Moisture uptake of a moulding compound slab: square-root law and half-time

A dry slab of full thickness L, exposed to humid air on both faces, takes up water by diffusion. Let M(t) be the mass gained after time t, M∞ the mass gained at saturation and D the diffusion coefficient of water in the compound. This page derives two results:

  (R1) M/M∞ ≈ 4√(D t/(π L²)) at early times
  (R2) M/M∞ = 1/2 at t = 0.049 L²/D

"Early" means D t/L² → 0. The derivation also bounds the error of R1 at any finite time, and that bound is what links R1 to R2.

1. Premises and conventions

P1. One dimension. The coordinate x runs from 0 at one face to L at the other. Water enters through these two faces, each of area A. The rim of the disc is sealed, so the concentration depends on x and t alone.

P2. Fick's law with constant D. The flux, in mass per area and time, counted positive towards larger x, is J = −D ∂c/∂x. Here c(x,t) is the mass of absorbed water per volume of compound. D depends on neither c, x nor t.

P3. No sources or sinks. Water is neither consumed nor released by reactions, and L stays constant during uptake.

P4. Dry start. c = 0 for 0 < x < L at t = 0.

P5. Constant surface concentration. For t > 0 both faces hold the value c_s, the concentration in equilibrium with the surrounding air. Temperature and relative humidity are constant, so c_s is constant too.

The mass gained is M(t) = A ∫ c dx, taken from x = 0 to x = L.

2. The diffusion equation

Take any layer between x₁ and x₂. By P3 its water content changes through the flux at its two ends alone:

  d/dt ∫ c dx = J(x₁) − J(x₂) = −∫ (∂J/∂x) dx

Both integrals run from x₁ to x₂. Since the layer is arbitrary, the integrands must agree: ∂c/∂t = −∂J/∂x. Inserting P2 gives

  ∂c/∂t = D ∂²c/∂x²

3. Removing the parameters

Define the scaled variables

  ξ = x/L,  τ = D t/L²,  u = c/c_s

Then ∂c/∂t = (c_s D/L²) ∂u/∂τ and D ∂²c/∂x² = (c_s D/L²) ∂²u/∂ξ². The common factor cancels:

  ∂u/∂τ = ∂²u/∂ξ²,  u = 1 at ξ = 0 and ξ = 1,  u = 0 at τ = 0

No parameter is left. The uniform state c = c_s holds the mass A L c_s, and section 4 shows that the slab tends to this state. Hence M∞ = A L c_s, and the fractional uptake is

  m(τ) = M/M∞ = ∫ u dξ, from 0 to 1

It depends on D, t and L through τ alone. Any fixed fraction of saturation is therefore reached at a time proportional to L²/D. What remains is to find the function m(τ).

4. Solution as a sine series

Work with the missing fraction w = 1 − u. It obeys the same equation, vanishes at both faces and starts from w = 1 inside the slab.

A single mode sin(kπξ) exp(−k²π²τ), with k a positive integer, vanishes at both faces. Its time derivative and its second space derivative both equal −k²π² times the mode, so it solves the equation. The equation is linear, so we superpose modes:

  w(ξ,τ) = Σ b_k sin(kπξ) exp(−k²π²τ)

The coefficients follow from the start value w = 1. Multiply by sin(kπξ), integrate from 0 to 1 and use the orthogonality of the sines, whose squares integrate to 1/2:

  b_k = 2 ∫ sin(kπξ) dξ = 2 (1 − cos kπ)/(kπ)

This is 4/(kπ) for odd k and 0 for even k. Hence

  u(ξ,τ) = 1 − (4/π) Σ (1/k) sin(kπξ) exp(−k²π²τ),  k = 1, 3, 5, …

Why this is a solution: for τ ≥ τ₁ > 0 the exponentials make the series and all its term-by-term derivatives converge uniformly, so differentiating inside the sum is allowed. As τ → 0, w tends to 1 in the mean-square sense, because the sines form a complete set on the interval.

Why there is no other: let v be the difference of two solutions that both approach the start value in the mean-square sense. Then v vanishes at the faces, and ∫ v² dξ tends to 0 as τ → 0. Integration by parts gives

  d/dτ ∫ v² dξ = 2 ∫ v (∂²v/∂ξ²) dξ = −2 ∫ (∂v/∂ξ)² dξ ≤ 0

A non-negative quantity that starts from 0 and cannot grow stays 0, so v = 0.

As τ → ∞ every exponential vanishes and u → 1. This confirms the saturated state used in section 3.

5. Fractional uptake

Integrate u over ξ. For odd k, ∫ sin(kπξ) dξ = 2/(kπ), so

  m(τ) = 1 − (8/π²) Σ (1/k²) exp(−k²π²τ),  k = 1, 3, 5, …  (A)

Each term is at most 1/k² in size, so the series converges uniformly for τ ≥ 0 and m is continuous down to τ = 0. There the sum of 1/k² over odd k is π²/8, which gives m(0) = 0, as the dry start requires.

For τ > 0 the uptake rate is

  dm/dτ = 8 Σ exp(−k²π²τ),  k = 1, 3, 5, …  (B)

Every term is positive. So m rises strictly from 0 towards 1 and passes 1/2 exactly once. The half-time is well defined.

Series (A) hides the early behaviour: as τ → 0, more and more terms contribute. The next step rewrites (B) in a form whose first term is the early law.

6. The same rate, written for early times

Poisson's summation formula states, for a Gaussian function g,

  Σ g(n) = Σ ∫ g(y) exp(−2πi j y) dy

where n and j run over all integers and y over the real line. Choose g(y) = exp(−(2y+1)²π²τ). The left side then runs over all odd numbers, negative ones included, and equals twice the sum over k = 1, 3, 5, …

For the right side substitute z = 2y + 1, so dy = dz/2 and exp(−2πi j y) = (−1)^j exp(−πi j z). The odd part of the last factor integrates to zero, which leaves

  ((−1)^j/2) ∫ exp(−π²τ z²) cos(πjz) dz

The Gaussian integral ∫ exp(−a z²) cos(bz) dz = √(π/a) exp(−b²/(4a)), with a = π²τ and b = πj, turns this into

  ((−1)^j/2) (1/√(πτ)) exp(−j²/(4τ))

By (B), dm/dτ is 8 times the sum over positive odd k, hence 4 times the sum over all odd numbers. The terms j and −j are equal, so

  dm/dτ = (2/√(πτ)) [1 − 2q + 2q⁴ − 2q⁹ + …],  q = exp(−1/(4τ))  (C)

This is the same function as (B). As τ → 0, q vanishes faster than any power of τ, and the bracket tends to 1.

7. The square-root law and its error

Since 0 < q < 1, the terms after the 1 in (C) alternate in sign and shrink steadily. Such a sum lies between its successive partial sums:

  1 − 2q < bracket < 1

Integrate (C) from 0 to τ, starting from m(0) = 0. The factor 2/√(πτ) is integrable at zero and gives 4√(τ/π). The upper bound becomes

  m(τ) < 4 √(τ/π)  (D)

For the lower bound we need the integral of exp(−1/(4s))/√s over s from 0 to τ. It equals

  2√τ exp(−1/(4τ)) − √π erfc(1/(2√τ))

To verify this, differentiate with respect to τ. The first term yields exp(−1/(4τ)) (1/√τ + 1/(2τ^(3/2))), and the second yields −exp(−1/(4τ))/(2τ^(3/2)). Their sum is exp(−1/(4τ))/√τ, and the expression vanishes as τ → 0. Multiplying by 4/√π gives

  m(τ) > 4 √(τ/π) − B(τ)
  B(τ) = 8 √(τ/π) exp(−1/(4τ)) − 4 erfc(1/(2√τ))  (E)

The complementary error function is positive, so B is smaller than 8√(τ/π) exp(−1/(4τ)). Dividing (D) and (E) by 4√(τ/π) therefore gives

  1 − 2 exp(−1/(4τ)) < m(τ)/(4√(τ/π)) < 1

Both sides tend to 1 as τ → 0. With τ = D t/L² this is the square-root law:

  M/M∞ ≈ 4√(D t/(π L²))  (R1)

Multiply R1 by M∞ = A L c_s and the thickness drops out: M ≈ 4√(D t/π) A c_s. Each face contributes half of this. To leading order at early times the two faces fill independently, and the term with q is the first sign that each face feels the other.

8. The half-time

First estimate. Set the square-root law equal to 1/2:

  4 √(τ/π) = 1/2  →  τ/π = 1/64  →  τ = π/64 = 0.04909

We still have to show that the law may be used this far.

Bound from below. By (D), m(π/64) < 1/2. Since m rises strictly, the true half-time τ_h is later than π/64.

Bound from above. At τ = 0.0493 the lower bound (E) equals 0.5006, which exceeds 1/2. So τ_h is earlier than 0.0493.

Together:

  0.04909 < τ_h < 0.0493

Both ends round to 0.049, which proves the two-figure coefficient. Solving m(τ) = 1/2 numerically with series (A) gives τ_h = 0.04918. In physical units,

  t_half = τ_h L²/D = 0.049 L²/D  (R2)

At τ = π/64, where the square-root law predicts 1/2, series (A) gives 0.4995. The law thus overestimates the uptake there by 0.096 % of the true value.

The plot below shows the fractional uptake from series (A) and from the square-root law against √τ, a form that holds for any D and L. Up to the half-time the two curves cannot be told apart by eye. Later the series bends over towards 1, while the law keeps rising past saturation.

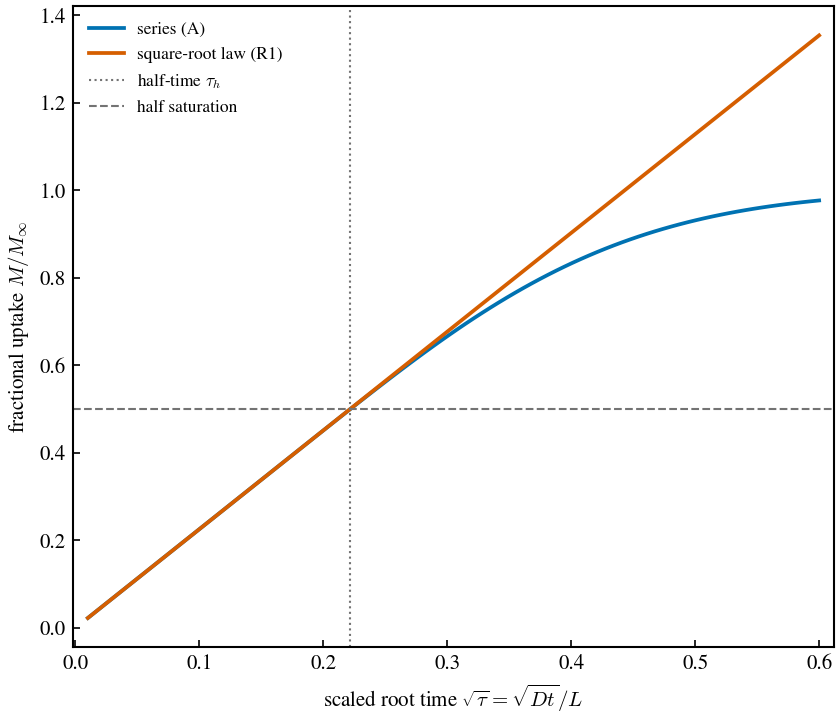

9. Consequences

Thickness convention. L is the full thickness. In terms of the half thickness ℓ = L/2, the same results read M/M∞ ≈ 2√(D t/(π ℓ²)) and t_half = 0.197 ℓ²/D. Combining one convention's coefficient with the other's thickness puts the half-time off by a factor of 4.

Diffusion coefficient from the slope. Plot M/M∞ against √t and let S be the initial slope. By R1, S = 4√(D/π)/L, so

  D = π S² L²/16

Diffusion coefficient from the half-time. R2 gives D = τ_h L²/t_half. Under P1–P5 both routes must return the same D, to the accuracy of the data.

10. Numerical illustration: a disc in humid air

Consider a model epoxy moulding compound disc of thickness L = 1 mm. It is dry at t = 0 and is then held at 85 °C and 85 % relative humidity, with its rim sealed. Temperature and humidity enter through D and the saturation uptake, which are assumed for this condition. The model parameters are:

  assumed diffusion coefficient: D = 2 × 10⁻¹² m²/s
  assumed saturation uptake: 0.4 % of the dry mass
  assumed density of the dry compound: 2 g/cm³
  assumed disc diameter: 50 mm

Saturation mass. The dry mass is density times volume, 3.93 g. The saturation uptake is therefore M∞ = 15.7 mg.

Time scale. L²/D = 139 h.

Half-time. Multiplying by τ_h = 0.04918 gives

  t_half = 6.83 h

By then the disc has gained M∞/2 = 7.85 mg.

Uptake after one hour. Here τ = 0.00720, and R1 gives M/M∞ = 0.191, a gain of 3.01 mg.

Concentration at the midplane. Half saturation is an average over the thickness. Setting ξ = 1/2 and τ = τ_h in the series of section 4 gives c/c_s = 0.222 at the centre, while the faces are at 1. The centre of the disc is thus still well below the mean value of 1/2 when the balance shows half the saturation mass.

These masses and times belong to the model disc with its assumed parameters. For another D or L under the same premises, the half-time scales as L²/D: a disc twice as thick needs 4 times as long.